\section{Unequal densities of states in optical-phonon-limited saturation}

A carrier that loses its energy by emitting optical phonons, and whose momentum is randomised by each phonon event, reaches the drift velocity
\begin{equation}
v_{\mathrm{sat}}=\sqrt{\frac{\hbar\omega_0}{m}\tanh\frac{\hbar\omega_0}{2k_BT_L}} .
\label{eq:vsat}
\end{equation}
This form takes the densities of final states for emission and absorption to be equal. The two final states differ in energy by $2\hbar\omega_0$, so in a three-dimensional parabolic band their densities differ. Keeping the difference gives a correction that depends on the field.

\subsection*{Premises and balances}

Consider a uniform steady state of non-degenerate carriers with charge magnitude $q$ in a three-dimensional isotropic parabolic band of mass $m$. Let $E$ be the field magnitude and $v$ the drift velocity along the electric force. The kinetic energy $\varepsilon$ is measured from the band edge. The remaining premises are these:
\begin{itemize}
\item Carriers scatter by optical phonons of a single energy $\hbar\omega_0$, with a constant matrix element and no other mechanism.
\item Each event leaves the carrier with zero mean momentum.
\item The phonons keep the equilibrium occupation $N=1/(e^{x}-1)$, with $x=\hbar\omega_0/(k_BT_L)$.
\item The rates of all carriers are evaluated at one common energy $\varepsilon$.
\end{itemize}

By Fermi's golden rule each rate is proportional to the density of final states, which varies as the square root of the final energy. With $u=\varepsilon/\hbar\omega_0>1$, the emission and absorption rates are
\begin{equation}
w_e=\Gamma_0(N+1)\sqrt{u-1},\qquad w_a=\Gamma_0N\sqrt{u+1}.
\label{eq:rates}
\end{equation}
Here $\Gamma_0$ is the spontaneous emission rate at $\varepsilon=2\hbar\omega_0$. The balances of momentum and energy read
\begin{equation}
qE=mv\,(w_e+w_a),\qquad qEv=\hbar\omega_0\,(w_e-w_a).
\label{eq:balances}
\end{equation}
Dividing the second by the first eliminates the field:
\begin{equation}
v^2=\frac{\hbar\omega_0}{m}\,\rho,\qquad \rho=\frac{w_e-w_a}{w_e+w_a}.
\label{eq:ratio}
\end{equation}

\subsection*{Where the assumption enters}

Equal densities of states mean that $\sqrt{u-1}$ and $\sqrt{u+1}$ are both replaced by $\sqrt u$. This common factor cancels in $\rho$, which leaves
\begin{equation}
\rho_0=\frac{(N+1)-N}{(N+1)+N}=\frac{1}{2N+1}=\tanh\frac{x}{2},
\end{equation}
and Eq.~\eqref{eq:vsat} follows. The cancellation removes the carrier energy from the velocity, and with it the field.

\subsection*{The first correction at a given energy}

Let $\eta=\hbar\omega_0/\varepsilon=1/u$ and $t=\tanh(x/2)=1/(2N+1)$. Dividing both rates by $\Gamma_0\sqrt u$ and using $\sqrt{1\mp\eta}=1\mp\eta/2+O(\eta^2)$ gives
\begin{equation}
\rho=\frac{1-\eta/(2t)}{1/t-\eta/2}+O(\eta^2)
=t\left[1-\frac{\eta}{2}\left(\frac1t-t\right)\right]+O(\eta^2).
\end{equation}
Since $1/t-t=2/\sinh x$, the square root in Eq.~\eqref{eq:ratio} yields
\begin{equation}
v=v_{\mathrm{sat}}\left[1-\frac{\hbar\omega_0}{2\varepsilon\,\sinh x}+O(\eta^2)\right].
\label{eq:energycorr}
\end{equation}
The sign is negative because absorption leads to the larger density of states. It therefore takes a larger share of the events, and each absorption returns energy to the carrier while still randomising its momentum.

The ratio also has a closed form. From Eq.~\eqref{eq:rates},
\begin{equation}
\frac{w_e}{w_a}=e^{x}\sqrt{\frac{1-\eta}{1+\eta}}=e^{\,x-\operatorname{artanh}\eta},
\end{equation}
so that
\begin{equation}
\rho=\tanh\!\left(\frac{x-\operatorname{artanh}\eta}{2}\right).
\label{eq:closed}
\end{equation}
The unequal densities thus shift the argument of the hyperbolic tangent.

\subsection*{The correction as a function of field}

The energy $\varepsilon$ is fixed by the field. Multiplying the two balances in Eq.~\eqref{eq:balances} and cancelling $v$ gives
\begin{equation}
(qE)^2=m\hbar\omega_0\,(w_e^2-w_a^2).
\end{equation}
The squares remove the roots in the rates. With the field scale
\begin{equation}
E_0=\frac{\Gamma_0\sqrt{m\hbar\omega_0}}{q},
\label{eq:scale}
\end{equation}
the relation becomes linear in $u$:
\begin{equation}
\left(\frac{E}{E_0}\right)^2=(2N+1)\,u-(2N^2+2N+1).
\end{equation}
Because $(2N^2+2N+1)/(2N+1)=\coth x$, its solution is
\begin{equation}
\frac{\varepsilon}{\hbar\omega_0}=\coth x+\left(\frac{E}{E_0}\right)^2\tanh\frac{x}{2}.
\label{eq:energy}
\end{equation}
This exceeds 1 at every field, as the emission rate requires. Equations~\eqref{eq:ratio}, \eqref{eq:closed} and \eqref{eq:energy} together give $v(E)$ within the stated premises. As $E\to0$, $\eta\to\tanh x$ and $v\to0$, whereas Eq.~\eqref{eq:vsat} assigns the same velocity to every field.

For $E\gg E_0$, Eq.~\eqref{eq:energy} gives $\eta=\coth(x/2)\,(E_0/E)^2$ to leading order. Inserting this in Eq.~\eqref{eq:energycorr} and using
\begin{equation}
\frac{\coth(x/2)}{2\sinh x}=\frac{1}{4\sinh^2(x/2)}=N(N+1)
\end{equation}
leads to the first correction in terms of the field:
\begin{equation}
\boxed{\,v=v_{\mathrm{sat}}\left[1-N(N+1)\left(\frac{E_0}{E}\right)^2+O\!\left(\frac{E_0^4}{E^4}\right)\right]\,}
\label{eq:main}
\end{equation}
The velocity approaches saturation from below as $1/E^2$. The correction vanishes for $N\to0$: without absorption, the single emission rate cancels in $\rho$ whatever its density of states. At fixed $m$, $\Gamma_0$ and $E$, the relative correction grows with lattice temperature through $N(N+1)$.

\subsection*{Size for the germanium phonon}

The transverse optical frequency of germanium is $300.9\,\mathrm{cm^{-1}}$ at $300$~K (compiled value, Ioffe Institute), so $\hbar\omega_0=37.3$~meV. At this lattice temperature $x=1.44$ and $N=0.309$. The model takes an assumed isotropic mass $m=0.2\,m_e$, where $m_e$ is the free-electron mass, and an assumed rate $\Gamma_0=2\,\mathrm{ps^{-1}}$. The velocities and fields below therefore belong to this model. They are
\begin{equation}
v_{\mathrm{sat}}=142\ \mathrm{km/s},\qquad
E_0=4120\ \mathrm{V/cm}.
\end{equation}

The table compares the first correction, $N(N+1)(E_0/E)^2$, with the full reduction $1-v/v_{\mathrm{sat}}$ obtained from Eqs.~\eqref{eq:closed} and \eqref{eq:energy}.

\begin{center}
\begin{tabular}{cccc}
\hline
$E$ (V/cm) & $\varepsilon/\hbar\omega_0$ & First correction (\%) & Full reduction (\%)\\
\hline
$10000$ & $4.76$ & $6.87$ & $5.86$\\
$20000$ & $15.7$ & $1.72$ & $1.64$\\
$40000$ & $59.4$ & $0.429$ & $0.424$\\
\hline
\end{tabular}
\end{center}

In all three rows the first correction exceeds the full reduction. Setting the first correction equal to a chosen fraction $\delta$ gives the field
\begin{equation}
E_\delta=E_0\sqrt{\frac{N(N+1)}{\delta}} .
\end{equation}
For $\delta=1\,\%$ this is $2.62 \times 10^{4}$~V/cm.

The plot below shows the drift velocity against the field from the full solution and from the first correction, at $T_L=300$~K with $m=0.2\,m_e$ and $\Gamma_0=2\,\mathrm{ps^{-1}}$. Both curves approach $v_{\mathrm{sat}}$ from below. The first correction lies well below the full solution at the lowest fields shown, and the two draw together as the field rises.

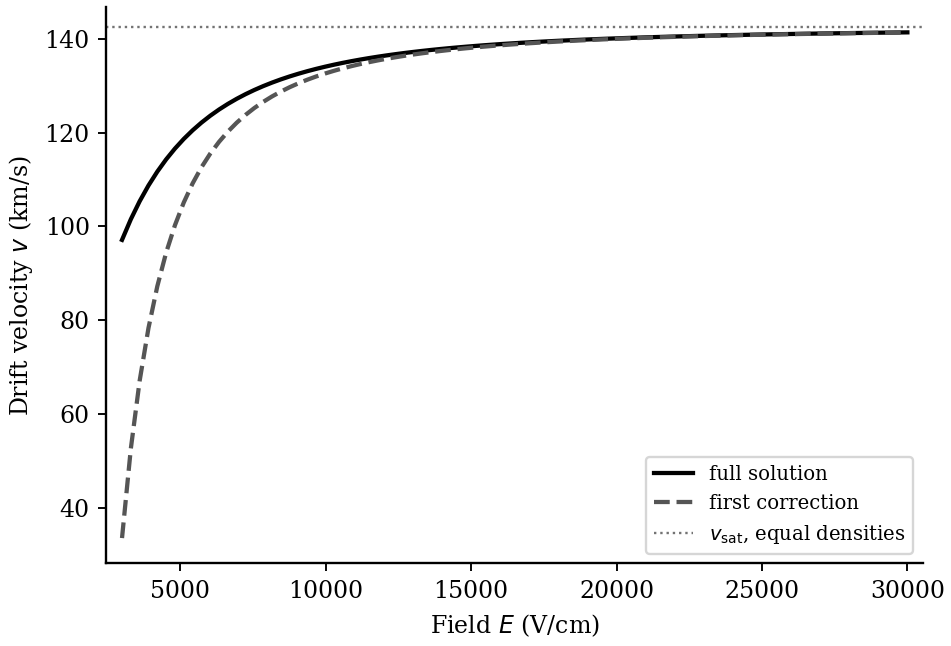

The same fraction applies to self-heating. By Eq.~\eqref{eq:balances}, the power passed from one carrier to the optical phonons is $P=qEv$, so at a prescribed field $P$ falls below $qEv_{\mathrm{sat}}$ by the relative reduction of $v$. At $20000$~V/cm the full solution gives $P=280$~meV/ps per carrier, compared with $285$~meV/ps from Eq.~\eqref{eq:vsat}. For a fixed carrier density, the volumetric heat source is reduced by the same $1.64\,\%$.